Dear colleague,

The first edge on your sinusoidal relief forms after an eroded depth set by its shape and by the curvature of the yield law, whatever the ion current. Below I derive the time, reduce it to one function of two pure numbers, and follow that function into its limits. The numbers at the end are for a model relief of the silicon kind under 1 keV Ar$^+$.

## Premises and the breaking time

The beam is vertical and uniform, $h(x,t)$ is the surface height, and $p=h_x$ is its slope. $J$ is the ion flux through a horizontal plane, $n$ the atomic density, and $Y$ the number of atoms removed per ion. I take $Y$ to depend on the local slope alone, and I leave out redeposition, reflected ions and surface diffusion. A surface element tilted by $\theta$, with $p=\tan\theta$, receives $J\cos\theta$ and recedes along its normal at $(J/n)Y\cos\theta$. Its vertical speed is larger by $1/\cos\theta$, so

$$h_t=-c\,Y(p),\qquad c=J/n .$$

Differentiating in $x$ gives $p_t+cY'(p)\,p_x=0$, where primes on $Y$ are slope derivatives. Each slope value therefore travels unchanged on a straight line,

$$x=x_0+cY'(p_0(x_0))\,t,\qquad \frac{\partial x}{\partial x_0}=1+ct\,Y''(p_0)\,p_0'(x_0),$$

with $p_0$ the initial slope. While the derivative on the right is positive everywhere, the map $x_0\to x$ is one-to-one and the profile stays smooth. The curvature is

$$h_{xx}=\frac{p_0'}{1+ct\,Y''(p_0)p_0'} .$$

It first diverges at

$$t_*=\frac{1}{\max_x\,[-c\,Y''(p_0)\,p_0'(x)]} .$$

After $t_*$ neighbouring lines cross and bring different slopes to one point, so a slope discontinuity forms there. If the bracket is nowhere positive, the derivative of the map never falls below 1 and no edge forms. The premises are a twice differentiable $Y$ and a periodic, continuously differentiable $p_0$.

## Your sinusoid, and the dimensional count

Take $h_0=A\cos kx$ with $k=2\pi/\lambda$, and call the steepest initial slope $s=Ak$. Then $p_0=-s\sin kx$ and $p_0'=-ks\cos kx$. Every slope with $|p|<s$ occurs twice per period, once on the crest half and once on the trough half, with opposite values of $p_0'$. One of the two makes the bracket positive whenever $Y''(p)\neq0$. Hence

$$\frac1{t_*}=ck\,\max_{|p|\le s}\sqrt{s^2-p^2}\;|Y''(p)| .$$

Convex parts of the yield law ($Y''>0$) make edges from the crest half, and concave parts make them from the trough half.

Write $Y=Y_0\,y(p)$ with $y(0)=1$, and let $v=cY_0$ be the erosion speed of a flat surface. The quantities $t_*$, $v$, $k$ and $A$ contain length and time, so they form two pure numbers:

$$vkt_*=T(s;\text{shape of }y).$$

The flux and the flat-surface yield enter through $v$ alone, and $t_*\propto n/(JY_0)$ in every regime. The depth $D_*=vt_*=T/k$ that a flat surface would lose in the same time contains no flux.

For the shape I assume

$$y=q^2e^{-g(q-1)},\qquad q=\sqrt{1+p^2}=1/\cos\theta ,$$

with one assumed parameter $g>0$. For $g<2$ this yield peaks at $\cos\theta_m=g/2$; for $g\ge2$ it is largest at normal incidence. Two differentiations give

$$y''=e^{-g(q-1)}\left[2-g^2-4gq+\frac{3g}{q}+g^2q^2\right].$$

At zero slope $y''(0)=2-g\equiv b$ and $y''''(0)=-3g(3-g)$.

## Small amplitude at fixed $g$

Near $p=0$, $|y''|\le|b|+Cp^2$ for some constant $C>0$, while $\sqrt{s^2-p^2}\le s(1-p^2/2s^2)$. The product is at most $s|b|+sp^2(C-|b|/2s^2)$. For $b\ne0$ and $s^2<|b|/2C$ its maximum therefore sits at $p=0$, and

$$T=\frac1{|2-g|\,s},\qquad t_*=\frac{\lambda^2}{4\pi^2\,vA\,|2-g|} .$$

The correction in powers of $s$ vanishes to all orders as long as the maximum stays at $p=0$. The edge forms at the crest for $g<2$ and at the trough for $g>2$. At fixed amplitude the time grows as $\lambda^2$; at fixed $s$ it grows as $\lambda$.

## Large amplitude at fixed $g$

Let $|y''|$ have its largest value $M$ at the slope $p_m$, with a nonzero second derivative there. For $s\gg p_m$ the square root is $s(1-p^2/2s^2)$ to this order. It shifts the position of the maximum by an amount of order $s^{-2}$, which changes the height of the maximum at a higher order than the term kept. So

$$T=\frac1{Ms}\left(1+\frac{p_m^2}{2s^2}+\dots\right).$$

The power of $s$ is the same as at small amplitude, but the coefficient is now the largest curvature of the yield law instead of its curvature at normal incidence. If $p_m=0$ the two regimes are one, and $T=1/(|b|s)$ holds for every $s$.

To find $M$, differentiate once more:

$$\frac{dy''}{dq}=-\frac{g\,e^{-g(q-1)}}{q^2}\left[g^2q^4-6gq^3+(6-g^2)q^2+3gq+3\right].$$

For $g<2$ the polynomial has two sign changes, hence at most two positive roots, and at $q=1$ it equals $9-3g>0$. So $y''$ first falls from $2-g$. It can then have one minimum and one later maximum before it decays. $M$ is the largest of $2-g$ and the sizes of these two stationary values.

## Where the crossover in amplitude lies

Let $0<g<2$. A slope $p$ with $|y''(p)|>b$ overtakes the crest when $\sqrt{s^2-p^2}\,|y''|>bs$. Solving for $s$ and taking the most favourable slope gives the crossover

$$s_\times=\min_{p}\frac{p\,|y''(p)|}{\sqrt{y''(p)^2-b^2}},\qquad p>0,\ |y''(p)|>b .$$

If no slope satisfies the last condition, there is no crossover and the edge forms at the crest at every amplitude. The size of the concave minimum equals $2-g$ at $g=1.43$, where the yield peaks at $44.4$ degrees from the normal.

## Small and large $g$

As $g\to0$ at fixed $q$, $y''\to2$. In the far range where $z=gq$ stays finite, $y''\to(2-4z+z^2)e^{-z}$. Its stationary values lie at $z=3\mp\sqrt3$ and are $-(2\sqrt3-2)e^{-(3-\sqrt3)}$ and $(2\sqrt3+2)e^{-(3+\sqrt3)}$, both smaller than 2 in size. For sufficiently small $g$ the crest thus wins at every amplitude, with

$$T=\frac1{2s}\left(1+\frac g2+\dots\right).$$

As $g\to\infty$, put $p=X/\sqrt g$. Then $y\to e^{-X^2/2}$ and $y''/g\to(X^2-1)e^{-X^2/2}$. The size of this function is largest at $X=0$, where it is 1; its other stationary value is $2e^{-3/2}$. The edge forms at the trough, and

$$T=\frac1{gs}\left(1+\frac2g+\dots\right).$$

## The window around $g=2$

At $g=2$ the curvature at normal incidence vanishes and the small-amplitude formula diverges. For small $s$ and small $|b|$ the yield curvature is, to leading order,

$$y''=b-3p^2 .$$

On the trough half put $\sqrt{s^2-p^2}=sw$ with $0\le w\le1$. The quantity to maximise is $sw\,(3s^2-b-3s^2w^2)$. Its stationary point and value are

$$w^2=\frac{3s^2-b}{9s^2},\qquad \frac1T=\frac29\,(3s^2-b)^{3/2} .$$

**Positive $b$.** The trough-half value competes with $bs$ from the crest. With $r=3s^2/b$, equality reads $4(r-1)^3=27r$, solved by $r=4$:

$$s_\times=2\sqrt{b/3} .$$

There $w=1/2$, so the starting point of the edge jumps from the crest to the two points $kx_0=\pm2\pi/3$, while $T$ stays continuous.

**Negative $b$.** Both terms of $y''$ have the same sign. The stationary $w$ reaches 1 at $s=\sqrt{|b|/6}$. Below this amplitude one edge forms at the trough; above it the starting point splits continuously into two.

**Middle of the window.** For $|b|\ll s^2\ll1$ I expand in $b$. At $b=0$ the next term of the yield curvature gives $y''=-3p^2+\frac{25}4p^4$. At the maximum $p^2=2s^2/3$, which lowers $1/T$ by the factor $1-25s^2/18$. To first order in each small quantity,

$$T=\frac{\sqrt3}{2s^3}\left(1+\frac b{2s^2}+\frac{25}{18}s^2\right).$$

Here $t_*\propto\lambda^4/A^3$ in leading order. At $g=2$ this law meets the large-amplitude law $1/(Ms)$ where the leading terms are equal, at $s=\sqrt{\sqrt3M/2}=0.706$.

At $g=2$ the scaled time $T$ falls much more steeply with $s$ at small amplitude than at the assumed values $g$ = 0.6 and $g$ = 1.8, where it begins as $1/s$. The plot shows $T$ against $s$ for these three fixed values of $g$, together with the leading law $\sqrt3/(2s^3)$, which the curve for $g=2$ follows at small $s$ and leaves at large $s$. The curve for $g$ = 1.8 has a kink at its crossover $s_\times$ = 0.627, where the trough half takes over from the crest, while that for $g$ = 0.6 stays a straight line.

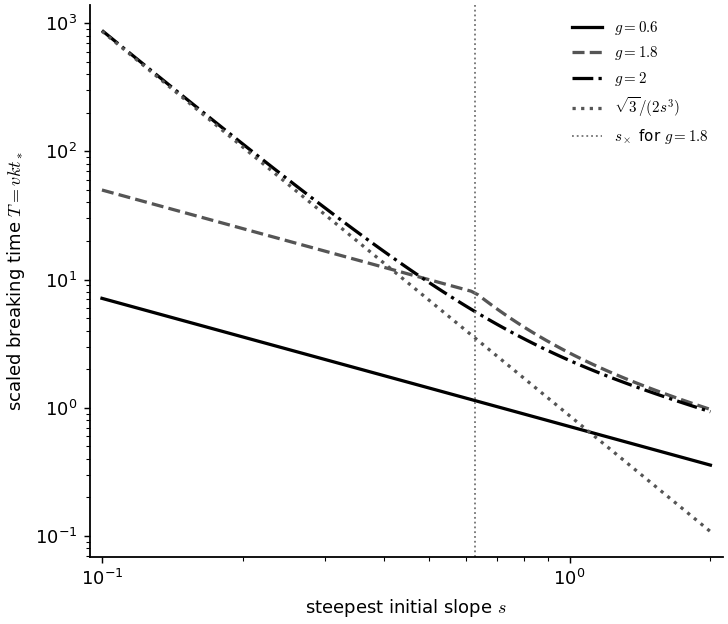

| Regime | Leading $T$ | Starting point |
|---|---|---|
| $g<2$, small $s$ | $1/[(2-g)s]$ | crest |
| $g>2$, small $s$ | $1/[(g-2)s]$ | trough |
| $\lvert 2-g\rvert\ll s^2\ll1$ | $\sqrt3/(2s^3)$ | trough half, two points |
| $s\gg p_m$ | $1/(Ms)$ | where $\lvert p_0\rvert\approx p_m$ |

## Numbers for the relief

The period is 1000 nm and the ion current density, counted as singly charged ions, is 0.1 mA/cm². I assume $n$ = 5 × 10²² cm⁻³ and $Y_0$ = 1. A flat surface then recedes at 0.125 nm/s. The ion energy enters through $Y_0$ and $g$ alone.

**Model A** has the assumed value $g$ = 0.6, which puts the yield maximum at 72.5 degrees. The stationary values of $y''$ are −0.566 and 0.0856, both smaller in size than $2-g$. The edge therefore forms at the crest at every amplitude.

| $A$ (nm) | $s$ | $t_*$ (s) | $D_*$ (nm) |
|---|---|---|---|
| 10 | 0.0628 | 1.45 × 10⁴ | 1810 |
| 50 | 0.314 | 2900 | 362 |
| 200 | 1.26 | 725 | 90.5 |

For the middle row the fluence to the edge is $Jt_*=nD_*/Y_0$ = 1.81 × 10¹⁸ cm⁻².

**Model B** has the assumed value $g$ = 1.8, with the yield maximum at 25.8 degrees. Its largest curvature is $M$ = 0.567, at the slope 0.854, and this exceeds $2-g$. The crossover lies at $s_\times$ = 0.627, an amplitude of 99.7 nm. The leading formula $2\sqrt{b/3}$ gives 0.516.

At an amplitude of 200 nm model B is past its crossover. The crest alone would break after 5070 s, but the trough half breaks first, after 2310 s. One of its two edges starts from $x_0$ = 399 nm, measured from the crest. By the time it forms, its slope value has travelled to $x$ = 433 nm, towards the trough at half a period. The other edge is its mirror image.

## Two consequences you can measure

**A forecast before the edge.** In model A the crest and the trough stay in place, because $Y'(0)=0$. Their curvatures follow from the expression for $h_{xx}$:

$$h_{xx}^{\rm crest}=-\frac{Ak^2}{1-t/t_*},\qquad h_{xx}^{\rm trough}=\frac{Ak^2}{1+t/t_*} .$$

Let $\rho$ be the crest radius of curvature divided by the trough radius, both at time $t<t_*$. Then

$$\rho=\frac{t_*-t}{t_*+t},\qquad t_*=t\,\frac{1+\rho}{1-\rho} .$$

If the first edge is known to form at the crest, as in model A, one profile taken at a known time $t$ fixes the breaking time without the values of $J$, $Y_0$, $n$, $A$ or $g$. A crest radius one third of the trough radius then means that half of $t_*$ has passed.

**The opening after the edge.** By mirror symmetry the two sheets of the surface meet at equal height above the crest, with slopes $+P$ and $-P$. Setting $x=0$ in the characteristic equation gives

$$\arcsin\frac Ps=vkt\,y'(P) .$$

With $t=(1+\delta)t_*$ and small $\delta>0$, the cubic terms of both sides yield

$$P=s\sqrt{\frac{6\delta}{1+3g(3-g)s^2/(2-g)}} .$$

The slope jump $2P$ grows as the square root of the time past $t_*$. For model A at an amplitude of 50 nm and $\delta$ = 0.01, the equation for $P$ gives a jump of 0.134.